\section*{The resonance coefficient $C_3$ from the radiative lifetime and the oscillator strength}

Two identical atoms, one in its ground level S and one in an excited level P connected to S by an electric dipole transition, interact at long range with an energy proportional to $R^{-3}$. A single dipole amplitude fixes this energy, the radiative lifetime of P and the oscillator strength of the line. Once the wavelength is known, any one of the three determines the other two.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each atom is neutral and free of external fields, and nuclear spin is left out. The level S has total angular momentum $j$ and states $|\mathrm S\,m\rangle$. The level P has the opposite parity, total angular momentum $J$ and states $|\mathrm P\,M\rangle$. It lies $\hbar\omega$ above S, and $\lambda=2\pi c/\omega$ is the vacuum wavelength.
\item The level P decays by electric dipole emission into free space, at the rate given by Fermi's golden rule. The line is isolated: the dipole operator connects P to no lower level other than S. The lifetime $\tau$ is the time in which the population of P falls by the factor $1/\mathrm e$.
\item The two nuclei are fixed on the $z$ axis at a distance $R$. The electron clouds do not overlap, and exchange of electrons between the atoms is omitted. The distance satisfies $R\ll\lambda/2\pi$, and the interaction is taken to be the instantaneous Coulomb interaction, kept to its leading order in $1/R$.
\item The couplings between the pair level S+P and other pair levels are small compared with their separations in energy, and the interaction is treated by first-order degenerate perturbation theory within S+P. Radiative widths are left out of the pair energies.
\end{enumerate}

The equations are in SI units, with elementary charge $e>0$ and electron mass $m_e$. In atomic units (a.u.), $\hbar=m_e=e=4\pi\varepsilon_0=1$, and $C_3$ is measured in $E_{\mathrm h}a_0^3$, where $E_{\mathrm h}$ is the hartree and $a_0$ the Bohr radius. The dipole operator of an atom is $\boldsymbol\mu=-e\sum_i\mathbf r_i$, with electron positions measured from the nucleus. Its spherical components are $\mu_0=\mu_z$ and $\mu_{\pm1}=\mp(\mu_x\pm i\mu_y)/\sqrt2$.

By the Wigner--Eckart theorem, all dipole matrix elements between the two levels follow from one amplitude $d$:
\begin{equation}\label{eq:WE}
\langle \mathrm P\,M|\mu_q|\mathrm S\,m\rangle=d\,c(M,m)\,\delta_{q,M-m},
\qquad
c(M,m)=\langle 1,M-m;\,j,m|J,M\rangle .
\end{equation}
The Clebsch--Gordan coefficients $c(M,m)$ have Condon--Shortley phases and vanish for $|M-m|>1$. The overall phase of the P states is chosen to make $d$ real and positive. The resonance coefficient of the line is defined as
\begin{equation}\label{eq:C3def}
C_3=\frac{d^2}{4\pi\varepsilon_0}.
\end{equation}
For a line without spin, $j=0$ and $J=1$, each allowed $c$ equals 1, and $C_3=e^2|\langle s|z|p_0\rangle|^2/(4\pi\varepsilon_0)$ with $z=\sum_i z_i$.

\subsection*{Statement}

\textbf{Potential curves.} Measured from the energy of the separated pair S+P, the curves are
\begin{equation}\label{eq:curves}
U(R)=\eta\,\kappa\,\frac{C_3}{R^3},\qquad \eta=\pm1 .
\end{equation}
Here $\eta$ is the symmetry of the pair state under interchange of the internal states of the two atoms. The pure number $\kappa$ depends on $j$, $J$ and the projection $\Omega=M+m$ of the total angular momentum on the axis, and takes the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $J$ & $\Omega=0$ & $|\Omega|=1$ & $|\Omega|=2$\\
\hline
$0$ & $1$ & $-2$ & $1$ & none\\
$1/2$ & $1/2$ & $4/3,\ 0$ & $-2/3$ & none\\
$1/2$ & $3/2$ & $5/3,\ -1$ & $(-2\pm\sqrt7)/3$ & $1$\\
\hline
\end{tabular}
\end{center}

\textbf{Lifetime.} For any $j$ and $J$ joined by a dipole transition,
\begin{equation}\label{eq:life}
C_3=\frac{3\hbar}{4\tau}\left(\frac{\lambda}{2\pi}\right)^3 .
\end{equation}

\textbf{Oscillator strength.} With $f$ the absorption oscillator strength of the line,
\begin{equation}\label{eq:osc}
C_3=\frac{3(2j+1)}{2J+1}\,\frac{\hbar e^2}{4\pi\varepsilon_0m_e}\,\frac{f}{2\omega}.
\end{equation}
For $j=0$ and $J=1$ this is $C_3=f/(2\omega)$ in atomic units.

\textbf{Errors.} If $\tau$ is deduced from a fitted $C_3$ of the same line, then to first order in the errors
\begin{equation}\label{eq:err}
\frac{\delta\tau}{\tau}=-\frac{\delta C_3}{C_3}+3\,\frac{\delta\lambda}{\lambda}.
\end{equation}
At a known wavelength the relative errors of $\tau$ and $C_3$ are therefore equal in magnitude.

\textbf{Fine-structure doublet.} For one electron outside closed shells, each of the levels $p_{1/2}$ and $p_{3/2}$ has its own radial integral $\rho_J$ with the ground level and its own coefficient $C_3^{(J)}$. Their ratio is
\begin{equation}\label{eq:Q}
Q\equiv\frac{C_3^{(3/2)}}{C_3^{(1/2)}}
=\frac{\rho_{3/2}^2}{\rho_{1/2}^2}
=\frac{\tau_{1/2}}{\tau_{3/2}}\left(\frac{\lambda_{3/2}}{\lambda_{1/2}}\right)^3
=\frac{f_{3/2}\,\lambda_{3/2}}{2f_{1/2}\,\lambda_{1/2}} .
\end{equation}

\subsection*{Proof}

\subsubsection*{1. The interaction operator}

Let atom A consist of charges $e_i$ at positions $\mathbf r_i$ from its nucleus, and atom B of charges $e_k$ at positions $\mathbf r_k$ from its nucleus, the nuclei themselves included. With $\mathbf u=\mathbf r_k-\mathbf r_i$, the Coulomb interaction is the sum of $e_ie_k/(4\pi\varepsilon_0|R\hat{\mathbf z}+\mathbf u|)$ over all pairs. Premise 3 allows the Taylor expansion
\begin{equation}\label{eq:taylor}
\frac1{|R\hat{\mathbf z}+\mathbf u|}=\frac1R-\frac{u_z}{R^2}+\frac{3u_z^2-u^2}{2R^3}+O(R^{-4}).
\end{equation}
A term that does not contain $\mathbf r_i$ is multiplied by $\sum_ie_i=0$, and a term that does not contain $\mathbf r_k$ by $\sum_ke_k=0$. What remains of \eqref{eq:taylor} through order $R^{-3}$ is the mixed term $(\mathbf r_i\cdot\mathbf r_k-3z_iz_k)/R^3$. Summation over the charges gives
\begin{equation}\label{eq:Vcart}
V=\frac{\mu_x^{A}\mu_x^{B}+\mu_y^{A}\mu_y^{B}-2\mu_z^{A}\mu_z^{B}}{4\pi\varepsilon_0R^3}.
\end{equation}
From the definition of the spherical components, $\mu_{+1}^A(\mu_{+1}^B)^\dagger+\mu_{-1}^A(\mu_{-1}^B)^\dagger=\mu_x^A\mu_x^B+\mu_y^A\mu_y^B$. Hence
\begin{equation}\label{eq:Vsph}
V=\frac1{4\pi\varepsilon_0R^3}\sum_{q=-1}^{1}w_q\,\mu_q^A\,(\mu_q^B)^\dagger,
\qquad w_0=-2,\quad w_{\pm1}=1 .
\end{equation}

\subsubsection*{2. The matrix of the interaction}

The pair level S+P contains the $2(2J+1)(2j+1)$ states $|\mathrm P\,M,\mathrm S\,m\rangle$ and $|\mathrm S\,m,\mathrm P\,M\rangle$, where the first entry refers to A and the second to B. The dipole operator is odd under inversion, so its matrix elements within a level of definite parity vanish. Every nonzero element of $V$ within S+P therefore moves the excitation from one atom to the other.

The operator \eqref{eq:Vcart} is symmetric in A and B. It commutes with the interchange of the two internal states and does not connect the combinations
\begin{equation}\label{eq:pair}
|M,m;\eta\rangle=\frac{|\mathrm P\,M,\mathrm S\,m\rangle+\eta\,|\mathrm S\,m,\mathrm P\,M\rangle}{\sqrt2}
\end{equation}
of different $\eta$. Between two combinations of the same $\eta$ there are two transfer terms, equal by that symmetry, each with the factor $\eta/2$. With \eqref{eq:Vsph},
\begin{equation}\label{eq:transfer}
\langle M',m';\eta|V|M,m;\eta\rangle
=\frac{\eta}{4\pi\varepsilon_0R^3}\sum_qw_q\,
\langle \mathrm P\,M'|\mu_q|\mathrm S\,m\rangle\,
\langle \mathrm P\,M|\mu_q|\mathrm S\,m'\rangle^* .
\end{equation}
By \eqref{eq:WE} the first factor requires $q=M'-m$ and the second $q=M-m'$. Both hold when $M'+m'=M+m$, so $\Omega$ is conserved. The element \eqref{eq:transfer} is then $\eta C_3/R^3$ times
\begin{equation}\label{eq:K}
K_{M'm',Mm}=w_{M'-m}\;c(M',m)\,c(M,m')\;\delta_{M'+m',\,M+m}.
\end{equation}
The matrix $K$ is real and symmetric and contains no property of the atom other than $j$ and $J$. By premise 4 the energies are the eigenvalues of \eqref{eq:transfer}. This proves \eqref{eq:curves}, with $\kappa$ an eigenvalue of $K$.

\subsubsection*{3. The angular factors}

Reversal of all projections multiplies each Clebsch--Gordan coefficient by $(-1)^{1+j-J}$. This sign cancels in the product in \eqref{eq:K}, so the blocks $\Omega$ and $-\Omega$ have the same eigenvalues, and it suffices to treat $\Omega\ge0$.

For $j=0$ and $J=1$ the matrix is diagonal with entries $w_M$. The $\Sigma$ states, $\Omega=0$, have $\kappa=-2$, and the $\Pi$ states, $|\Omega|=1$, have $\kappa=1$.

For $j=1/2$ the coefficients, labelled by $J$, are
\begin{equation}\label{eq:CG}
c_{3/2}(M,\pm\tfrac12)=\sqrt{\frac{3/2\pm M}{3}},\qquad
c_{1/2}(M,\pm\tfrac12)=\mp\sqrt{\frac{3/2\mp M}{3}} .
\end{equation}

For $J=1/2$ the block $\Omega=1$ has the single state $(M,m)=(\tfrac12,\tfrac12)$, and $\kappa=w_0\cdot\tfrac13=-\tfrac23$. In the block $\Omega=0$ take the basis $(\tfrac12,-\tfrac12)$, $(-\tfrac12,\tfrac12)$. The diagonal entries are $w_{\pm1}\cdot\tfrac23$, and the off-diagonal entry is $w_0\cdot(-\tfrac13)$:
\begin{equation}\label{eq:Khalf}
K^{(1/2)}_{\Omega=0}=\frac13\begin{pmatrix}2&2\\2&2\end{pmatrix}.
\end{equation}
The eigenvalues are $4/3$, for the vector $(1,1)/\sqrt2$, and $0$, for $(1,-1)/\sqrt2$.

For $J=3/2$ the block $\Omega=2$ has the single state $(\tfrac32,\tfrac12)$, and $\kappa=w_1=1$. For $\Omega=1$ take the basis $(\tfrac32,-\tfrac12)$, $(\tfrac12,\tfrac12)$, and for $\Omega=0$ the same basis as before. Equations \eqref{eq:K} and \eqref{eq:CG} give
\begin{equation}\label{eq:Kthree}
K^{(3/2)}_{\Omega=1}=\begin{pmatrix}0&1/\sqrt3\\1/\sqrt3&-4/3\end{pmatrix},
\qquad
K^{(3/2)}_{\Omega=0}=\frac13\begin{pmatrix}1&-4\\-4&1\end{pmatrix}.
\end{equation}
The first matrix has the characteristic equation $\kappa^2+\tfrac43\kappa-\tfrac13=0$, with roots $(-2\pm\sqrt7)/3$. The second has the eigenvalue $5/3$ for $(1,-1)/\sqrt2$ and the eigenvalue $-1$ for $(1,1)/\sqrt2$. This completes the table.

\subsubsection*{4. The lifetime}

Quantise the radiation field in a volume $\mathcal V$, and write $\mathbf D=\langle\mathrm S\,m|\boldsymbol\mu|\mathrm P\,M\rangle$. For the coupling $-\boldsymbol\mu\cdot\mathbf E$, the squared matrix element for emission of one photon of frequency $\omega$ and polarisation $\boldsymbol\epsilon$ is $\hbar\omega|\boldsymbol\epsilon^*\cdot\mathbf D|^2/(2\varepsilon_0\mathcal V)$. The number of modes per unit energy and solid angle, for one polarisation, is $\mathcal V\omega^2/[(2\pi)^3\hbar c^3]$.

The two polarisations are perpendicular to the direction of emission $\mathbf n$, so the sum of $|\boldsymbol\epsilon^*\cdot\mathbf D|^2$ over them is $|\mathbf D|^2-|\mathbf n\cdot\mathbf D|^2$. The integral of $n_an_b$ over all directions is $(4\pi/3)\delta_{ab}$, and the integral of the polarisation sum is therefore $(8\pi/3)|\mathbf D|^2$. The golden rule gives the partial rate
\begin{equation}\label{eq:golden}
A_{M\to m}=\frac{2\pi}{\hbar}\,\frac{\hbar\omega}{2\varepsilon_0\mathcal V}\,
\frac{\mathcal V\omega^2}{(2\pi)^3\hbar c^3}\,\frac{8\pi}{3}\,|\mathbf D|^2
=\frac{\omega^3|\mathbf D|^2}{3\pi\varepsilon_0\hbar c^3}.
\end{equation}

The change from Cartesian to spherical components is unitary, so $|\mathbf D|^2=\sum_q|\langle\mathrm P\,M|\mu_q|\mathrm S\,m\rangle|^2=d^2c(M,m)^2$. Normalisation of the coupled state $|J,M\rangle$ means $\sum_mc(M,m)^2=1$. Thus, for each $M$,
\begin{equation}\label{eq:sum}
\sum_m|\langle\mathrm S\,m|\boldsymbol\mu|\mathrm P\,M\rangle|^2=d^2 .
\end{equation}
By premise 2 the sum of \eqref{eq:golden} over $m$ is the whole decay rate. It is the same for all $M$:
\begin{equation}\label{eq:rate}
\frac1\tau=\frac{\omega^3d^2}{3\pi\varepsilon_0\hbar c^3}=\frac{4\omega^3}{3\hbar c^3}\,C_3 ,
\end{equation}
where \eqref{eq:C3def} was used in the last step. Solving for $C_3$ and putting $c/\omega=\lambda/2\pi$ proves \eqref{eq:life}.

Division of \eqref{eq:life} by $R^3$ shows that the energy $C_3/R^3$ is $\tfrac34(\lambda/2\pi R)^3$ times the natural width $\hbar/\tau$. In the range of premise 3 it is therefore large compared with that width.

\subsubsection*{5. The oscillator strength}

The absorption oscillator strength is defined with a sum over the upper states and an average over the lower states:
\begin{equation}\label{eq:fdef}
f=\frac{2m_e\omega}{3\hbar e^2}\,\frac1{2j+1}\sum_{M,m}|\langle\mathrm P\,M|\boldsymbol\mu|\mathrm S\,m\rangle|^2
=\frac{2m_e\omega}{3\hbar e^2}\,\frac{2J+1}{2j+1}\,d^2 .
\end{equation}
The second form follows because each of the $2J+1$ values of $M$ contributes $d^2$, by \eqref{eq:sum}. Substitution of $d^2=4\pi\varepsilon_0C_3$ proves \eqref{eq:osc}. For $j=1/2$ it reads, in atomic units,
\begin{equation}\label{eq:fau}
C_3^{(1/2)}=\frac{3f_{1/2}}{2\omega_{1/2}},\qquad
C_3^{(3/2)}=\frac{3f_{3/2}}{4\omega_{3/2}} .
\end{equation}
Elimination of $C_3$ between \eqref{eq:life} and \eqref{eq:osc} gives the direct relation of the two atomic quantities,
\begin{equation}\label{eq:ftau}
f=\frac{2J+1}{2j+1}\,\frac{2\pi\varepsilon_0m_ec^3}{e^2\omega^2\tau}.
\end{equation}

\subsubsection*{6. Propagation of errors}

Let a fit of the form $U=B/R^3$ be made to one identified curve with $\kappa\ne0$. Then $C_3=B/(\eta\kappa)$, and since $\eta\kappa$ is a known pure number, $B$ and $C_3$ have the same relative error. Equation \eqref{eq:life} gives $\tau=3\hbar\lambda^3/(32\pi^3C_3)$, so that $\ln\tau=3\ln\lambda-\ln C_3+\text{constant}$. The differential of this relation is \eqref{eq:err}. For independent errors with standard deviations $\sigma_C$ and $\sigma_\lambda$ the variances add:
\begin{equation}\label{eq:var}
\left(\frac{\sigma_\tau}{\tau}\right)^2=\left(\frac{\sigma_C}{C_3}\right)^2+9\left(\frac{\sigma_\lambda}{\lambda}\right)^2 .
\end{equation}

If premise 2 is relaxed so that a fraction $b$ of the decays ends in S, the rate \eqref{eq:rate} is $b/\tau$. The right side of \eqref{eq:life} is then multiplied by $b$, and the right side of \eqref{eq:err} gains the term $\delta b/b$.

\subsubsection*{7. The two radial integrals of a doublet}

Let the transition be that of one electron outside closed shells that are the same in all three levels. The ground states are $u_s(r)Y_{00}\chi_m$, where $\chi_m$ is a spin function. The excited states are
\begin{equation}\label{eq:pstate}
u_{pJ}(r)\sum_{m'}c_J(M,m')\,Y_{1,M-m'}\,\chi_{m'} .
\end{equation}
The real, normalised radial function $u_{pJ}$ is allowed to depend on $J$. The two excited levels have the same parity, so no dipole transition connects them, and premise 2 is taken to hold for each.

The operator $\mu_q=-er\sqrt{4\pi/3}\,Y_{1q}$ does not act on the spin, which selects $m'=m$. Since $Y_{00}=1/\sqrt{4\pi}$ and the spherical harmonics are orthonormal, the angular integral is $\delta_{q,M-m}/\sqrt3$. Comparison with \eqref{eq:WE} gives $d_J=-e\rho_J/\sqrt3$, and hence
\begin{equation}\label{eq:rho}
C_3^{(J)}=\frac{e^2\rho_J^2}{12\pi\varepsilon_0},\qquad
\rho_J=\int_0^\infty u_{pJ}(r)\,u_s(r)\,r^3\,\mathrm dr .
\end{equation}
The ratios of \eqref{eq:rho}, of \eqref{eq:life} and of \eqref{eq:fau} for the two values of $J$ are the three expressions in \eqref{eq:Q}.

If the radial integrals and the frequencies of the two lines coincide, \eqref{eq:fau} gives $f_{1/2}+f_{3/2}=2\omega C_3$ in atomic units, which is the spinless relation for the summed oscillator strength. If the radial integrals differ, inserting $C_3^{(3/2)}$ into \eqref{eq:life} together with $\lambda_{1/2}$ yields $\tau_{1/2}/Q$ in place of $\tau_{1/2}$. The resulting relative error, $1/Q-1$, is systematic and is not contained in \eqref{eq:var}.

\subsubsection*{8. Mixing of the two fine-structure limits}

Premise 4 can be made quantitative for the coupling between the two pair levels of the doublet, which are separated by $\Delta=\hbar(\omega_{3/2}-\omega_{1/2})$, taken as positive. Keep these two pair levels and omit all others. Equation \eqref{eq:transfer} also holds between them, with its first dipole factor taken for $J=3/2$ and its second for $J=1/2$. In the $\Omega=0$ bases of step 3, with rows for $J=3/2$ and columns for $J=1/2$, the coupling block is
\begin{equation}\label{eq:cross}
\frac{\eta\sqrt{C_3^{(1/2)}C_3^{(3/2)}}}{R^3}\;\frac{\sqrt2}{3}\begin{pmatrix}1&-2\\2&-1\end{pmatrix}.
\end{equation}
The integer matrix sends $(1,1)$ to $-(1,-1)$, and its transpose sends $(1,-1)$ to $-(1,1)$. The states with $\kappa=4/3$ and $\kappa=5/3$ thus form a closed pair. For $\eta=-1$ they are, by the table, the most attractive states of their respective limits. With energies measured from the lower limit, their Hamiltonian has the elements
\begin{equation}\label{eq:H}
H_{11}=-\frac{4C_3^{(1/2)}}{3R^3},\qquad
H_{22}=\Delta-\frac{5C_3^{(3/2)}}{3R^3},\qquad
H_{12}=\frac{\sqrt{2C_3^{(1/2)}C_3^{(3/2)}}}{3R^3},
\end{equation}
and the eigenvalues
\begin{equation}\label{eq:Upm}
U_\pm=\frac{H_{11}+H_{22}}2\pm\sqrt{\frac{(H_{22}-H_{11})^2}4+H_{12}^2}.
\end{equation}
Expansion of the root in powers of $R^{-3}$ gives $U_-=H_{11}-H_{12}^2/\Delta$ and $U_+=H_{22}+H_{12}^2/\Delta$, up to terms of order $R^{-9}$. To this order,
\begin{equation}\label{eq:mix}
U_-=-\frac{4C_3^{(1/2)}}{3R^3}\left[1+\frac{C_3^{(3/2)}}{6\Delta R^3}\right],
\qquad
U_+=\Delta-\frac{5C_3^{(3/2)}}{3R^3}\left[1-\frac{2C_3^{(1/2)}}{15\Delta R^3}\right].
\end{equation}
Each of these curves measures the coefficient of its own line when $C_3^{(J)}/R^3\ll\Delta$ for both $J$. The second terms in the brackets are the relative errors that this mixing introduces into a $C_3$ read from \eqref{eq:curves} at the distance $R$.

\subsection*{Numerical illustration: a model of the caesium $6p$ doublet}

Take a model alkali atom of the caesium type, with a ground level $6s_{1/2}$ and excited levels $6p_{1/2}$ and $6p_{3/2}$ as described in step 7. The wavelengths and lifetimes in the first two rows below are assumed round values, and all results belong to this model and are not data for caesium. The coefficients follow from \eqref{eq:life}, the radial integrals from \eqref{eq:rho}, and the oscillator strengths from \eqref{eq:osc}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $6p_{1/2}$ & $6p_{3/2}$\\
\hline
$\lambda_J$ in nm (assumed) & 900 & 850\\
$\tau_J$ in ns (assumed) & 35 & 30\\
$C_3^{(J)}$ in meV\,nm$^3$ & 41.45 & 40.74\\
$C_3^{(J)}$ in a.u. & 10.28 & 10.10\\
$|\rho_J|/a_0$ & 5.553 & 5.505\\
$f_J$ & 0.347 & 0.722\\
\hline
\end{tabular}
\end{center}

The ratio of the coefficients is $Q=0.9828$, so the radial integral of $6p_{3/2}$ is smaller in magnitude than that of $6p_{1/2}$ by 0.86\,\%. Equal radial integrals would require the lifetime ratio $\tau_{1/2}/\tau_{3/2}$ to be $(\lambda_{1/2}/\lambda_{3/2})^3=1.187$, whereas the model has 1.167.

At a distance $R$ of 5 nm, the ratio $2\pi R/\lambda$ is 0.037 for the shorter wavelength. The splitting $\Delta$ is 81.0 meV, and the larger of the two energies $C_3^{(J)}/R^3$ is 0.41\,\% of it. By \eqref{eq:curves}, the most attractive curve of the $6s+6p_{1/2}$ limit lies 0.442 meV below that limit, and the most attractive curve of the $6s+6p_{3/2}$ limit lies 0.543 meV below its own. By \eqref{eq:mix}, fine-structure mixing increases the first of these depths by 0.067\,\% and decreases the second by 0.055\,\%.

Suppose that a fit to the second curve returns $C_3^{(3/2)}$ with a relative standard uncertainty of 0.2\,\%, and that the wavelengths are known. By \eqref{eq:var}, the lifetime of $6p_{3/2}$ then has the same relative uncertainty, which amounts to 0.060 ns in 30 ns. Applying this coefficient to the other line would give a $6p_{1/2}$ lifetime of 35.6 ns in place of 35 ns. That error, $1/Q-1$, is 1.75\,\%, or 8.7 times the relative uncertainty of the fit.

Step 8 gives a further systematic error, the change in depth of the two most attractive curves by fine-structure mixing, whose relative magnitude is plotted against $R$ for the model's coefficients and $\Delta=81.0$ meV. The expansion \eqref{eq:mix} follows the full eigenvalues \eqref{eq:Upm} closely over the range shown, so both errors fall nearly as $R^{-3}$. They are smaller than the fit uncertainty of 0.2\,\% beyond about 3.5 nm for the $6s+6p_{1/2}$ curve and 3.2 nm for the $6s+6p_{3/2}$ curve.

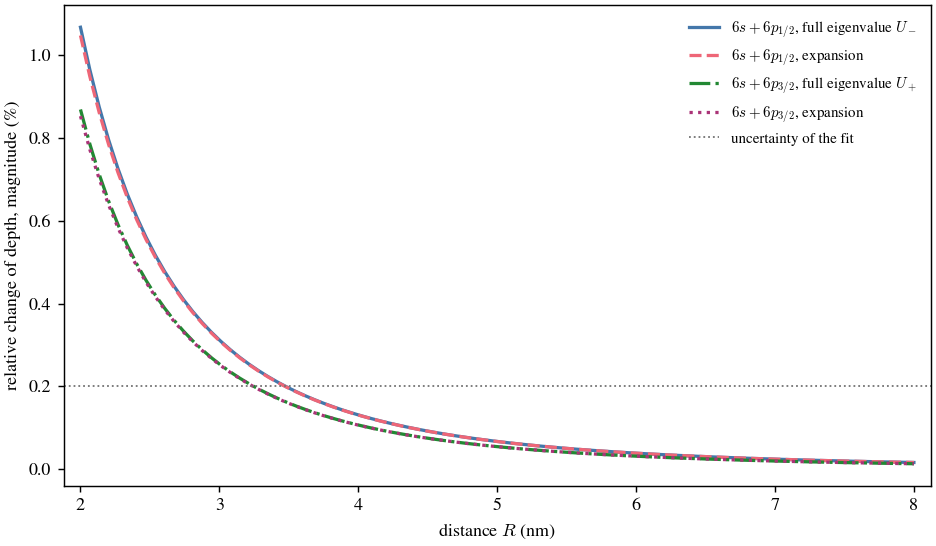

